# Choosing the mode volume for a 15 fs run

We want to follow a molecule driven by one quantized light mode for 15 fs, with at most a 1 % chance that the mode leaves its freely evolving coherent state. A small volume makes quantum corrections easier to resolve, so we seek the smallest suitable cube. The map is for a three-level model with round parameters at fixed field; its solid boundary is the leading-order result for large photon number.

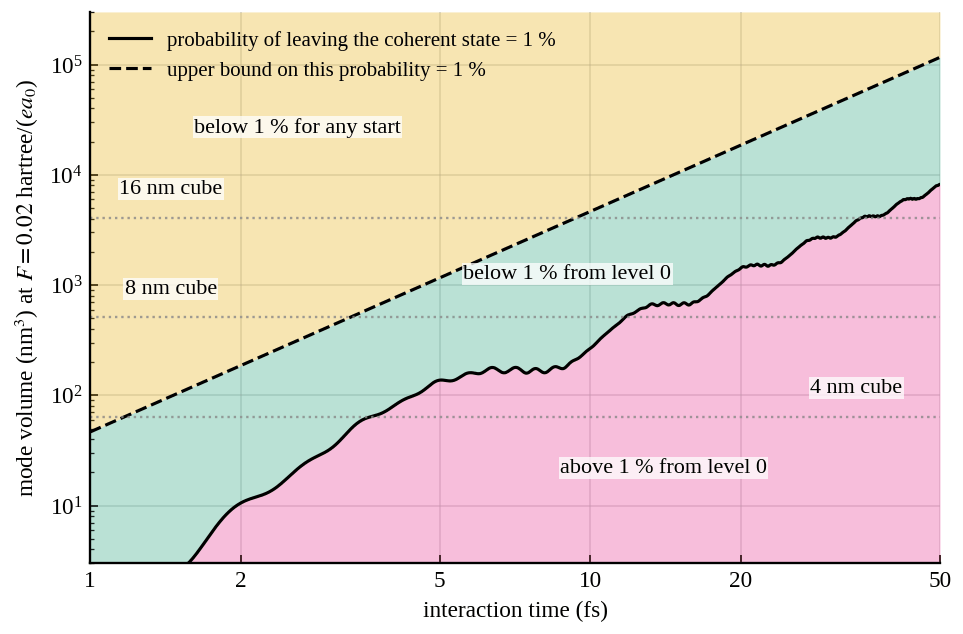

**Choice: a 9 nm cube.** Follow the dotted 8 nm line to the right and note when it enters the pink region. Just above that crossing, the solid boundary flattens into a shelf. A 9 nm cube, at 729 nm³, clears the shelf and stays out of the pink until about 17 fs. Compared with your crossing time, that is a gain of about 40 %. Had the required volume grown as time squared, like the dashed line, the same enlargement would have bought only 19 %.

**Run 1: test the shelf.** Start in level 0 with a mean of 710 photons, and propagate the full quantized problem to 20 fs. Describe the mode by its displacement from the coherent state, so that only a few photon states are needed; add more until the result settles. At fixed volume, the leaving probability is proportional to the height of the solid curve. It should therefore hover near 0.95 % along the shelf. If it exceeds 1 % before 15 fs, enlarge the cube.

**Run 2: test other starts.** At 15 fs, 729 nm³ lies far below the dashed line, so safety is not guaranteed for every initial state. Repeat from levels 1 and 2, and store the one-photon amplitudes from all three runs as a matrix. Its largest singular value, squared, gives the leading-order leaving probability for the worst superposition. Keep 9 nm for arbitrary starts only if this stays below 1 %.

Before transferring the choice to a real molecule, add higher levels and ionization, which this strong field can make important.